# Internal oxidation of a Ni–Al alloy and the change to an external scale

## Premises

**Student:** My alloy is nickel with dissolved aluminium, under oxygen at a pressure $p$ below the dissociation pressure $p_d$ of NiO on pure nickel. Why may I leave NiO out?

**Lecturer:** Equilibrium between NiO, oxygen gas and nickel of activity $a$, with pure nickel as reference, requires $a\,p^{1/2}=p_d^{1/2}$. Here $a\le 1$ and $p<p_d$, so the left side is smaller than the right side and NiO would dissociate. I also assume that no mixed oxide such as the spinel NiAl₂O₄ forms, so only the oxide of the solute remains. I write B for aluminium and BO$_\nu$ for its oxide, taken as AlO$_{3/2}$, so $\nu=3/2$.

**Student:** Then state what else you assume.

**Lecturer:** Six premises.

1. The alloy fills $x>0$ at constant temperature. At $t=0$ it has the uniform mole fraction $N_B$ of B and no oxygen.
2. The gas holds the dissolved oxygen at $x=0$ at the constant value $N_O$, in moles of O per mole of alloy.
3. The solubility product of BO$_\nu$ is set to zero, so dissolved O and dissolved B do not coexist. They meet at a plane front $x=\xi(t)$ and precipitate there, and the oxide stays where it forms.
4. Oxygen diffuses behind the front with constant $D_O$, and B diffuses ahead of it with constant $D_B$.
5. The alloy has constant molar volume $V_m$, and one mole of BO$_\nu$ has volume $V_{ox}$. Metal displaced by the oxide shifts neither the surface nor the frame in which $x$ is measured.
6. When the oxide volume fraction of the zone reaches a critical value $g^*$, the particles link into a layer that stops the inward diffusion of oxygen. Further oxide then grows on this layer, which is the external scale. Below $g^*$, premise 4 holds.

Local mole fractions are $n_O(x,t)$ and $n_B(x,t)$, and a concentration is $n/V_m$.

## The two diffusion fields

**Student:** You are going to claim that the front moves as $\sqrt t$. I would like that proved, not put in.

**Lecturer:** I try it and check that every condition is met. Let

$$\xi=2\gamma\sqrt{D_O t},\qquad \varphi=\frac{D_O}{D_B},\qquad u=\gamma\sqrt{\varphi}=\frac{\xi}{2\sqrt{D_B t}},$$

with $\gamma$ a constant to be found. The fields must satisfy

$$\frac{\partial n_O}{\partial t}=D_O\frac{\partial^2 n_O}{\partial x^2}\ (0<x<\xi),\qquad \frac{\partial n_B}{\partial t}=D_B\frac{\partial^2 n_B}{\partial x^2}\ (x>\xi),$$

with $n_O(0,t)=N_O$, $n_O(\xi,t)=0$, $n_B(\xi,t)=0$ and $n_B\to N_B$ far inside.

For a function $F(\eta)$ of $\eta=x/(2\sqrt{Dt})$ we have $\partial_t F=-(\eta/2t)F'$ and $D\,\partial_x^2F=F''/(4t)$. The diffusion equation becomes $F''=-2\eta F'$, hence $F'\propto e^{-\eta^2}$. So $F$ is a constant plus a multiple of

$$\operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-q^2}dq,\qquad \operatorname{erfc}\eta=1-\operatorname{erf}\eta .$$

Fitting the boundary values gives

$$n_O=N_O\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{D_Ot}\big)}{\operatorname{erf}\gamma}\right],\qquad n_B=N_B\left[1-\frac{\operatorname{erfc}\!\big(x/2\sqrt{D_Bt}\big)}{\operatorname{erfc}u}\right].$$

At the front the arguments are $\gamma$ and $u$, both constant in time, so the conditions there hold at every $t>0$.

**Student:** You have not used conservation of matter at the front.

**Lecturer:** That is the remaining condition, and it fixes $\gamma$. Let the zone contain $f$ moles of BO$_\nu$ per volume $V_m$. While the front advances by $d\xi$, it deposits $f\,d\xi/V_m$ moles of oxide per unit area. Both dissolved species vanish at the front, so the moving plane sweeps up no extra solute and the oxide is fed by the diffusion fluxes:

$$f\,\dot\xi=D_B\left.\frac{\partial n_B}{\partial x}\right|_{\xi^+},\qquad \nu f\,\dot\xi=-D_O\left.\frac{\partial n_O}{\partial x}\right|_{\xi^-}.$$

The signs differ because B arrives from larger $x$ and O from smaller $x$. The gradients are

$$\left.\frac{\partial n_B}{\partial x}\right|_{\xi^+}=\frac{N_B\,e^{-u^2}}{\sqrt{\pi D_Bt}\,\operatorname{erfc}u},\qquad \left.\frac{\partial n_O}{\partial x}\right|_{\xi^-}=-\frac{N_O\,e^{-\gamma^2}}{\sqrt{\pi D_Ot}\,\operatorname{erf}\gamma}.$$

Eliminating $f\dot\xi$ cancels the time:

$$e^{\gamma^2}\operatorname{erf}\gamma=r\sqrt\varphi\;K(u),\qquad r=\frac{N_O}{\nu N_B},\qquad K(u)=e^{u^2}\operatorname{erfc}u. \tag{1}$$

**Student:** Is there a solution, and just one?

**Lecturer:** Write $\operatorname{erfc}u$ as an integral from $u$ to infinity and put $q=u+s$:

$$K(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2-2us}\,ds .$$

This falls steadily from $K(0)=1$ to zero. The left side of (1) rises from zero without bound as $\gamma$ grows. The two sides therefore cross once. With that $\gamma$ all conditions are met, and the parabolic law is proved under the premises.

## How much oxide the zone holds

**Student:** Surely the zone holds the aluminium that was there, so $f=N_B$.

**Lecturer:** Let the B balance decide. With $\dot\xi=\gamma\sqrt{D_O/t}$,

$$\frac{f}{N_B}=\frac{D_B\,e^{-u^2}}{\sqrt{\pi D_B}\,\gamma\sqrt{D_O}\,\operatorname{erfc}u}=\frac{1}{G(u)},\qquad G(u)=\sqrt\pi\,u\,K(u). \tag{2}$$

Substituting $w=2us$ in the integral for $K$ gives

$$G(u)=\int_0^\infty \exp\!\left(-w-\frac{w^2}{4u^2}\right)dw .$$

The integrand lies below $e^{-w}$ and grows with $u$, so $G$ increases from 0 towards 1. Hence $f>N_B$ for every finite $u$: the zone is enriched. The extra B has diffused in from the alloy ahead of the front.

**Student:** Can I check that by counting atoms?

**Lecturer:** Yes. The B in the oxide must equal the B first present in $0<x<\xi$ plus the B missing from $x>\xi$:

$$\frac{f\xi}{N_B}=\xi+\int_\xi^\infty\frac{\operatorname{erfc}(x/2\sqrt{D_Bt})}{\operatorname{erfc}u}\,dx .$$

Integration by parts gives $\int_u^\infty\operatorname{erfc}z\,dz=e^{-u^2}/\sqrt\pi-u\operatorname{erfc}u$. Dividing by $\xi=2u\sqrt{D_Bt}$,

$$\frac{f}{N_B}=1+\frac{e^{-u^2}/\sqrt\pi-u\operatorname{erfc}u}{u\operatorname{erfc}u}=\frac{1}{\sqrt\pi\,u\,e^{u^2}\operatorname{erfc}u},$$

which is (2) again. Since $f$ contains neither $x$ nor $t$, the oxide is spread evenly through the zone and its fraction does not change as the zone deepens.

## Reducing the front equation

**Student:** Equation (1) is still transcendental. Where do the simple formulas come from?

**Lecturer:** Multiply (1) by $\sqrt\pi\,\gamma$:

$$\sqrt\pi\,\gamma\,e^{\gamma^2}\operatorname{erf}\gamma=r\,G(u). \tag{3}$$

Now $e^{\gamma^2}\operatorname{erf}\gamma=(2/\sqrt\pi)\int_0^\gamma e^{\gamma^2-q^2}dq$, and the integrand lies between 1 and $e^{\gamma^2}$. Therefore

$$2\gamma^2\le r\,G(u)\le 2\gamma^2e^{\gamma^2}. \tag{4}$$

As $G<1$, the condition $r\ll1$, that is $N_O\ll\nu N_B$, makes $\gamma^2\ll1$. The bounds then close up to $2\gamma^2=rG(u)$, and

$$\xi^2=4\gamma^2D_Ot=\frac{2N_OD_O\,t}{\nu N_B}\,G(u)=\frac{2N_OD_O\,t}{\nu f}. \tag{5}$$

Multiplying $2\gamma^2=rG$ by $\varphi$ leaves a single parameter:

$$2u^2=P\,G(u),\qquad P=r\varphi=\frac{N_OD_O}{\nu N_BD_B}. \tag{6}$$

Dividing by $u$ gives the equivalent form $2u=\sqrt\pi\,P\,K(u)$.

### Oxygen supply dominates: $P\gg1$

**Student:** So with large $P$ I set $G=1$?

**Lecturer:** First show that $u$ is large. If $u$ stayed bounded while $P\to\infty$, $K(u)$ would stay above a positive number. The right side of $2u=\sqrt\pi PK(u)$ would then diverge while the left side did not. So $u\to\infty$. The inequality $e^{-y}\ge1-y$ in the integral for $G$ yields

$$1-\frac{1}{2u^2}\le G(u)<1,$$

and $G\to1$. Equations (2) and (5) become

$$f=N_B,\qquad \boxed{\;\xi^2=\frac{2N_OD_O\,t}{\nu N_B}\;}\qquad (N_O\ll\nu N_B,\quad N_OD_O\gg\nu N_BD_B).$$

**Student:** Why two conditions? The second already says that oxygen wins.

**Lecturer:** It says that B has no time to move. The first says that little oxygen is stored in solution compared with what the oxide binds, so the oxygen profile is nearly a straight line. Without it $\gamma$ is not small and (5) does not follow from (4). Both can hold together when $D_O\gg D_B$.

### Solute supply dominates: $P\ll1$

**Student:** And in the opposite case B diffuses out to meet the oxygen.

**Lecturer:** Since $K\le1$, the relation $2u=\sqrt\pi PK(u)$ gives $u\le\sqrt\pi P/2$, so $u\to0$ with $P$. Using $e^{-2us}\ge1-2us$ in the integral for $K$,

$$1-\frac{2u}{\sqrt\pi}\le K(u)\le1,$$

so $K\to1$. To leading order

$$u=\frac{\sqrt\pi}{2}P,\qquad G=\sqrt\pi\,u=\frac{\pi}{2}P,\qquad \boxed{\;\frac{f}{N_B}=\frac{2}{\pi P}=\frac{2\nu N_BD_B}{\pi N_OD_O}\;}$$

The oxide content $f$ is now proportional to $N_B^2$: one factor is the stock of B, the other is the enrichment.

## The change to an external scale

**Student:** Then I put the enriched content equal to the critical one.

**Lecturer:** Yes, after turning moles into volume. A volume $V_m$ of the zone contains $f$ moles of oxide with volume $fV_{ox}$, so

$$g=f\,\frac{V_{ox}}{V_m}=\frac{vN_B}{G(u)},\qquad v=\frac{V_{ox}}{V_m}.$$

**Student:** Does more aluminium necessarily raise $g$? The value of $u$ changes as well.

**Lecturer:** It does. Raising $N_B$ lowers $r$. In (1) the ratio $e^{\gamma^2}\operatorname{erf}\gamma/K(\gamma\sqrt\varphi)$ increases with $\gamma$ and equals $r\sqrt\varphi$, so $\gamma$, $u$ and $G(u)$ fall. Then $vN_B/G$ rises for two reasons. There is one threshold $N_B^*$, and $g>g^*$ for $N_B>N_B^*$.

At the threshold $G=vN_B^*/g^*$. Put this into (3), where $N_B^*$ cancels:

$$\sqrt\pi\,\gamma\,e^{\gamma^2}\operatorname{erf}\gamma=\frac{vN_O}{\nu g^*}.$$

For $vN_O\ll\nu g^*$ the left side is $2\gamma^2$, by the bounds used in (4). Multiplying by $\varphi/2$ gives $u$ at the threshold, and the composition follows:

$$u_*^2=\frac{vN_OD_O}{2\nu g^*D_B},\qquad N_B^*=\frac{g^*}{v}\,G(u_*). \tag{7}$$

**Student:** That is not the square-root formula.

**Lecturer:** Take $u_*\ll1$, where $G=\sqrt\pi\,u_*$. Then

$$N_B^*=\frac{g^*}{v}\sqrt{\frac{\pi vN_OD_O}{2\nu g^*D_B}},$$

and an external scale forms for

$$\boxed{\;N_B>\left[\frac{\pi g^*}{2\nu}\,\frac{N_OD_O}{D_B}\,\frac{V_m}{V_{ox}}\right]^{1/2}\;}$$

**Student:** May I use this for any oxygen level?

**Lecturer:** Its premise is $u_*\ll1$, or $vN_OD_O\ll2\nu g^*D_B$. Two bounds show what happens otherwise. Since $G<1$, equation (7) gives $N_B^*<g^*/v$, whereas the square root grows without limit as $N_O$ rises. Since $K(u)<1$ for $u>0$, we also have $G(u)<\sqrt\pi\,u$, so the square root overestimates the threshold of (7).

**Student:** And what does the gas pressure do?

**Lecturer:** Sieverts' law, for dilute dissolved oxygen in equilibrium with O$_2$, gives $N_O\propto p^{1/2}$. The square-root threshold then varies as $p^{1/4}$. A lower pressure slows the supply of oxygen, gives B more time to gather at the front, and lets a more dilute alloy form the scale.

## Numerical illustration

**Student:** Give me numbers for Ni–Al.

**Lecturer:** They are for a model Ni–Al alloy at one fixed temperature, below the dissociation pressure of NiO. Its parameters are assumed:

- surface oxygen $N_O=$ 10⁻⁵;
- $D_O=$ 10⁻¹² m²/s and $D_B=$ 2 × 10⁻¹⁵ m²/s;
- $V_{ox}/V_m=$ 2 and $g^*=$ 0.3.

First take a dilute alloy with $N_B=$ 10⁻⁴. Here $r=$ 0.0667 and $P=$ 33.3, so I use the first limit. After 4 × 10⁵ s the boxed depth formula gives

$\xi=$ 231 µm.

**Student:** Neither $r$ nor $1/P$ is zero. How much does that cost?

**Lecturer:** Solving (1) numerically without either limit gives 225 µm. The boxed value is larger, as (4) with $G<1$ requires. The oxide volume fraction from (2) is 2.06 × 10⁻⁴, below $g^*$, so this alloy oxidises internally.

Now the threshold. Equation (7) gives $u_*=$ 0.105. The two forms of the critical composition are

- square-root formula: $N_B^*=$ 0.0280;
- equation (7) with the full $G$: $N_B^*=$ 0.0250.

The square root lies 12 % above the fuller result.

The critical mole fraction $N_B^*$ is plotted against the surface oxygen $N_O$, with $D_O=$ 10⁻¹² m²/s, $D_B=$ 2 × 10⁻¹⁵ m²/s, $V_{ox}/V_m=$ 2 and $g^*=$ 0.3 held fixed; alloys above the curve of (7) form an external scale, those below it oxidise internally. The two forms nearly coincide at low $N_O$, but as $N_O$ rises the square root crosses the bound $g^*/v=$ 0.150, while (7) bends over and stays below it.

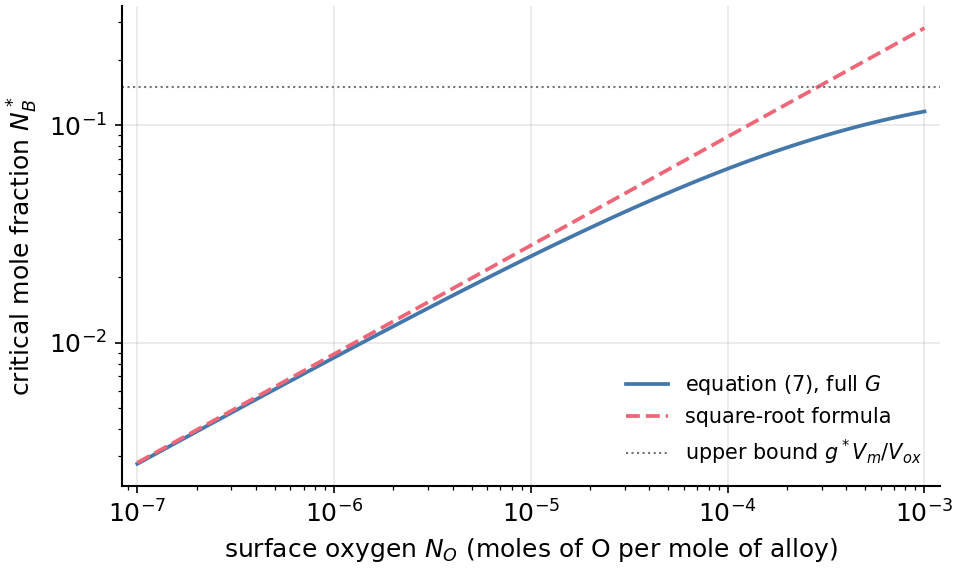

**Student:** So an alloy with $N_B=$ 0.03 should form the scale by either measure.

**Lecturer:** Test it. For this alloy $P=$ 0.111, and the leading enrichment $2/(\pi P)$ is 5.73. Equation (1) solved in full gives $f/N_B=$ 6.97. An internal zone would then have to hold the oxide volume fraction 0.418, which exceeds $g^*=$ 0.3. By premise 6 the oxide closes into a layer. Under the same gas, the model alloy with $N_B=$ 10⁻⁴ oxidises internally and the one with $N_B=$ 0.03 forms an external scale.